\section*{Threshold Fall After Program Verify in a Cold Charge-Trap Cell}

\subsection*{Problem}

A cell in a three-dimensional charge-trap array is held at $-40\,^{\circ}\mathrm{C}$. A program pulse has filled its electron traps. The time $t$ is counted from the end of this pulse. A verify operation reads the threshold voltage $V_T$ at a delay $t_v$. The cell passes, receives no further pulse, and is read again at $t_r$. Neither reading changes the trapped charge.

The model cell has a cylindrical channel surrounded by a tunnel dielectric, a thin sheet of trapped electrons, a blocking dielectric and the gate. The data are:
\begin{itemize}
\item radius of the trapped sheet: $r_s=40\,\mathrm{nm}$;
\item thickness of the blocking dielectric between sheet and gate: $d=7\,\mathrm{nm}$;
\item assumed relative permittivity of the blocking dielectric: $\varepsilon_r=3.9$;
\item assumed density of trapped electrons per unit area and unit energy: $g=0.05\,\mathrm{nm^{-2}\,eV^{-1}}$, uniform in energy;
\item assumed range of trap depths: from $E_a=0.3\,\mathrm{eV}$ to $E_b=1.2\,\mathrm{eV}$;
\item assumed attempt rate for thermal release: $\nu=10^{13}\,\mathrm{s^{-1}}$;
\item early verify delay: $t_1=0.1\,\mathrm{ms}$;
\item late verify delay: $t_d=10\,\mathrm{ms}$;
\item time of the later read: $t_r=1000\,\mathrm{s}$.
\end{itemize}

Trap depth $E$ is positive and is measured downward from the conduction band edge of the trapping layer. Release is thermal and first order, with a rate that depends on depth and temperature alone. A released electron is not recaptured, and it leaves the region between channel and gate at once. The sheet is uniform around and along the cylinder, so the field is radial.

\begin{enumerate}
\item[(a)] By how much does $V_T$ fall for each factor of $e$ in time, and for each decade?
\item[(b)] How far does $V_T$ fall between verify and read for each of the two verify delays? What part of the fall does the later verify remove from this interval?
\item[(c)] What is the shortest verify delay for which the fall between verify and read does not exceed $0.3\,\mathrm{V}$?
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Step 1: From trapped charge to threshold voltage}

Let $N$ be the number of trapped electrons per unit area of the sheet and $q>0$ the elementary charge. The sheet then carries the charge $-qN$ per unit area. Threshold is defined by a fixed state of the channel, that is, a fixed potential and a fixed radial displacement $D$ at its surface.

Inside the sheet radius, Gauss's law gives $rD=A$, where the constant $A$ is set by the channel state and does not depend on $N$. The potential $\phi(r_s)$ at the sheet is therefore independent of $N$ as well. Outside the sheet,
\begin{equation}
rD=A-qNr_s .
\end{equation}
With $\varepsilon=\varepsilon_r\varepsilon_0$ and the gate radius $r_g=r_s+d$, the potential difference across the blocking dielectric is
\begin{equation}
\phi(r_g)-\phi(r_s)=-\int_{r_s}^{r_g}\frac{A-qNr_s}{\varepsilon r}\,dr
=\frac{qNr_s-A}{\varepsilon}\ln\frac{r_g}{r_s}.
\end{equation}
The part that depends on $N$ is the threshold shift caused by the trapped electrons. Hence
\begin{equation}
V_T=V_0+\frac{qN}{C},\qquad
C=\frac{\varepsilon_r\varepsilon_0}{r_s\ln(r_g/r_s)},
\end{equation}
where $V_0$ is the threshold without trapped electrons. The quantity $C$ is the gate-to-charge capacitance per unit area of the sheet. A loss of electrons lowers $V_T$.

For the given cell, $r_g=47\,\mathrm{nm}$ and
\begin{equation}
C=\frac{3.9\times(8.854 \times 10^{-12}\,\mathrm{F/m})}
{(40\times10^{-9}\,\mathrm{m})\,\ln(47/40)}
=0.00535\,\mathrm{F/m^2}.
\end{equation}

\subsubsection*{Step 2: Release from one trap depth}

Let $f(E,t)$ be the fraction of the initially trapped electrons at depth $E$ that remain at time $t$. First-order release without recapture means
\begin{equation}
\frac{\partial f}{\partial t}=-e(E)f,\qquad
e(E)=\nu\,e^{-E/kT},\qquad f(E,0)=1 .
\end{equation}
Here $k$ is the Boltzmann constant and $T$ the absolute temperature. The solution is
\begin{equation}
f(E,t)=\exp[-e(E)t].
\end{equation}
Each depth thus has an exponential decay of its own. The logarithm in the final formula comes from the sum over depths.

\subsubsection*{Step 3: Sum over the trap depths}

The number of electrons that remain per unit area is
\begin{equation}
N(t)=g\int_{E_a}^{E_b}\exp[-e(E)t]\,dE .
\end{equation}
Its rate of loss is
\begin{equation}
-\frac{dN}{dt}=g\int_{E_a}^{E_b}e(E)\exp[-e(E)t]\,dE .
\end{equation}
Now take the release rate as the integration variable. From $e=\nu e^{-E/kT}$ follows $dE=-kT\,de/e$, and the factor $e$ in the integrand cancels. Write $e_a=e(E_a)$ for the fastest rate and $e_b=e(E_b)$ for the slowest. Then
\begin{equation}
-\frac{dN}{dt}=gkT\int_{e_b}^{e_a}\exp(-et)\,de
=\frac{gkT}{t}\left[\exp(-e_bt)-\exp(-e_at)\right].
\end{equation}
The bracket approaches 1 when $e_bt\ll1\ll e_at$. Under this condition the shallowest traps have emptied and the deepest are still full, so the loss rate varies as $1/t$.

\subsubsection*{Step 4: Integrate over time}

Integration from $t_1$ to a later time $t_2$ gives
\begin{equation}
N(t_1)-N(t_2)=gkT\left[\ln\frac{t_2}{t_1}-\delta\right],
\end{equation}
with the contribution of the band edges
\begin{equation}
\delta=\int_{t_1}^{t_2}\frac{1-\exp(-e_bt)+\exp(-e_at)}{t}\,dt .
\end{equation}
The integrand is positive, so $\delta>0$. An upper bound follows from two inequalities: $1-\exp(-e_bt)<e_bt$, and $1/t\le1/t_1$ in the second exponential term. They give
\begin{equation}
\delta<e_bt_2+\frac{\exp(-e_at_1)}{e_at_1}.
\end{equation}

To evaluate the bound, convert the temperature first:
\begin{equation}
T=[273.15+(-40)]\,\mathrm{K}=233.15\,\mathrm{K},
\qquad kT=20.09\,\mathrm{meV}.
\end{equation}
For the longest interval in the problem, $t_2=t_r$, and the two products are
\begin{equation}
e_at_1=327,\qquad e_bt_r=1.15 \times 10^{-10}.
\end{equation}
The bound on $\delta$ is then $1.2 \times 10^{-10}$, whereas $\ln(t_r/t_1)=16.1$. Since the integrand of $\delta$ is positive, the same bound holds for each shorter interval between $t_1$ and $t_r$. The term $\delta$ can be dropped at the precision printed here, and
\begin{equation}
\boxed{\;V_T(t_1)-V_T(t_2)=S\ln\frac{t_2}{t_1},\qquad
S=\frac{qgkT}{C}\;}
\end{equation}
In $S$, the product $gkT$ is a number of electrons per unit area. Multiplication by $q$ gives $\mathrm{C/m^2}$, and division by $C$ in $\mathrm{F/m^2}$ gives volts.

\subsubsection*{Step 5: Answer to part (a)}

The number of electrons per unit area released for each factor of $e$ in time is
\begin{equation}
gkT=(0.05\,\mathrm{nm^{-2}\,eV^{-1}})(0.02009\,\mathrm{eV})
=0.00100\,\mathrm{nm^{-2}}.
\end{equation}
The corresponding charge is $qgkT=1.61 \times 10^{-4}\,\mathrm{C/m^2}$. Therefore
\begin{equation}
S=\frac{1.61 \times 10^{-4}\,\mathrm{C/m^2}}
{0.00535\,\mathrm{F/m^2}}
=30.1\,\mathrm{mV}.
\end{equation}
The threshold falls by this amount for each factor of $e$ in time. For each decade it falls by
\begin{equation}
S\ln10=69.2\,\mathrm{mV}.
\end{equation}

\subsubsection*{Step 6: Answer to part (b)}

With the early verify, the fall up to the read is
\begin{equation}
\Delta V_1=S\ln\frac{t_r}{t_1}
=(30.1\,\mathrm{mV})\ln\frac{1000\,\mathrm{s}}{0.1\times10^{-3}\,\mathrm{s}}
=485\,\mathrm{mV}.
\end{equation}
With the late verify it is
\begin{equation}
\Delta V_d=S\ln\frac{t_r}{t_d}
=(30.1\,\mathrm{mV})\ln\frac{1000\,\mathrm{s}}{10\times10^{-3}\,\mathrm{s}}
=346\,\mathrm{mV}.
\end{equation}
The difference does not contain the read time:
\begin{equation}
\Delta V_1-\Delta V_d=S\ln\frac{t_d}{t_1}
=138\,\mathrm{mV}.
\end{equation}
This part of the fall takes place before the late verify, which therefore reads a threshold that already includes it.

The delay does not keep any electron in its trap. A given cell has the same $V_T(t_r)$ whichever delay is chosen. What changes is the meaning of a pass. A cell that just meets a verify level $V_v$ at delay $t_v$ has, at the read,
\begin{equation}
V_T(t_r)=V_v-S\ln\frac{t_r}{t_v}.
\end{equation}
For the same level $V_v$, the late verify raises this lowest read threshold by $138\,\mathrm{mV}$. In return, the cell must have a threshold at $t_1$ that is higher by the same amount.

\subsubsection*{Step 7: Answer to part (c)}

Let $\Delta V_{\max}=0.3\,\mathrm{V}$ be the permitted fall. The condition $S\ln(t_r/t_v)\le\Delta V_{\max}$ gives
\begin{equation}
t_v\ge t_c=t_r\exp\left(-\frac{\Delta V_{\max}}{S}\right).
\end{equation}
The ratio in the exponent is $9.98$, so
\begin{equation}
t_c=(1000\,\mathrm{s})\exp(-9.98)
=46.4\,\mathrm{ms}.
\end{equation}
This delay lies between $t_1$ and $t_r$, where the bound on $\delta$ from Step 4 applies.

\subsubsection*{Step 8: Check with the release front}

Define the release front $E_f(t)$ as the depth at which $e(E_f)t=1$. Then
\begin{equation}
E_f(t)=kT\ln(\nu t).
\end{equation}
At this depth the fraction $1/e$ of the electrons remains. Shallower traps hold a smaller fraction and deeper traps a larger one. Between two times the front advances by $kT\ln(t_2/t_1)$, so the logarithmic law can also be written as
\begin{equation}
V_T(t_1)-V_T(t_2)=\frac{qg}{C}\left[E_f(t_2)-E_f(t_1)\right].
\end{equation}

At the read, $E_f(t_r)=0.740\,\mathrm{eV}$. The three verify delays compare as follows.

\begin{center}
\begin{tabular}{lccc}
Verify & Delay (ms) & $E_f$ at verify (eV) & Fall until read (mV)\\
\hline
Early, $t_1$ & 0.1 & 0.416 & 485\\
Late, $t_d$ & 10 & 0.509 & 346\\
Limit, $t_c$ & 46.4 & 0.540 & 300
\end{tabular}
\end{center}

All these front positions lie between $E_a$ and $E_b$. For the early verify, the front sweeps $g[E_f(t_r)-E_f(t_1)]=0.0162\,\mathrm{nm^{-2}}$ electrons per unit area. Multiplied by $q/C$, this number returns the $485\,\mathrm{mV}$ of part (b).

The step in the remaining fraction $f(E,t)$ keeps its shape and moves to greater trap depth as time passes. The curves show $f$ at the two verify delays and at the read, for $T=233.15\,\mathrm{K}$ and $\nu=10^{13}\,\mathrm{s^{-1}}$, and each crosses $1/e$ at its front $E_f$. The area between a verify curve and the read curve, multiplied by $qg/C$, is the fall in $V_T$ between these two readings.

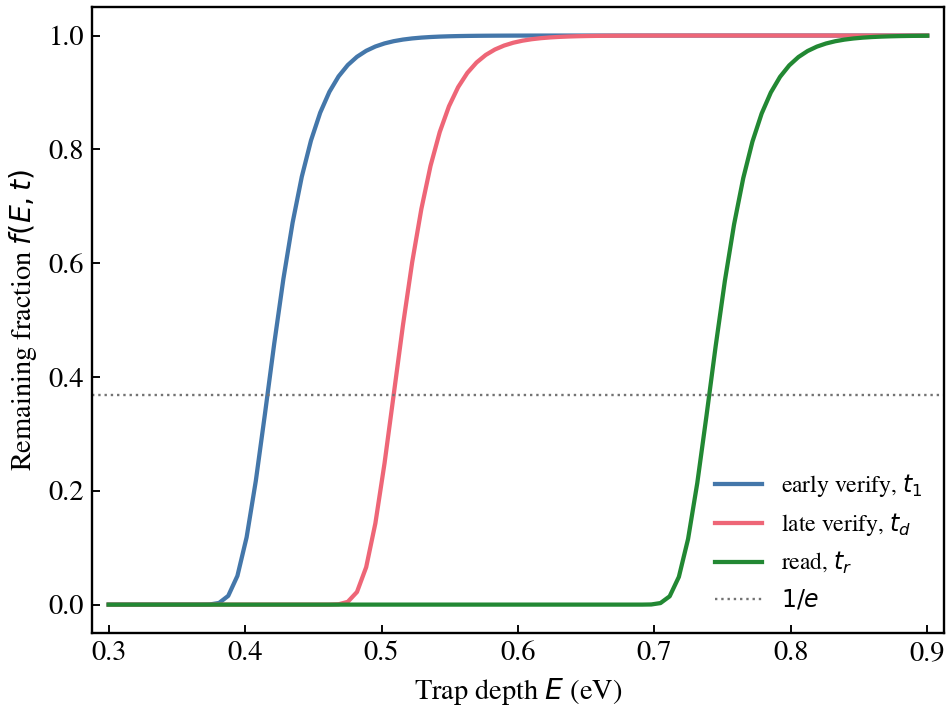

The attempt rate $\nu$ sets the position of the front but cancels from its advance. It therefore does not appear in $S$. At fixed $g$ and $C$, and with the front well inside the band in the sense of Step 4, the fall per decade is proportional to the absolute temperature.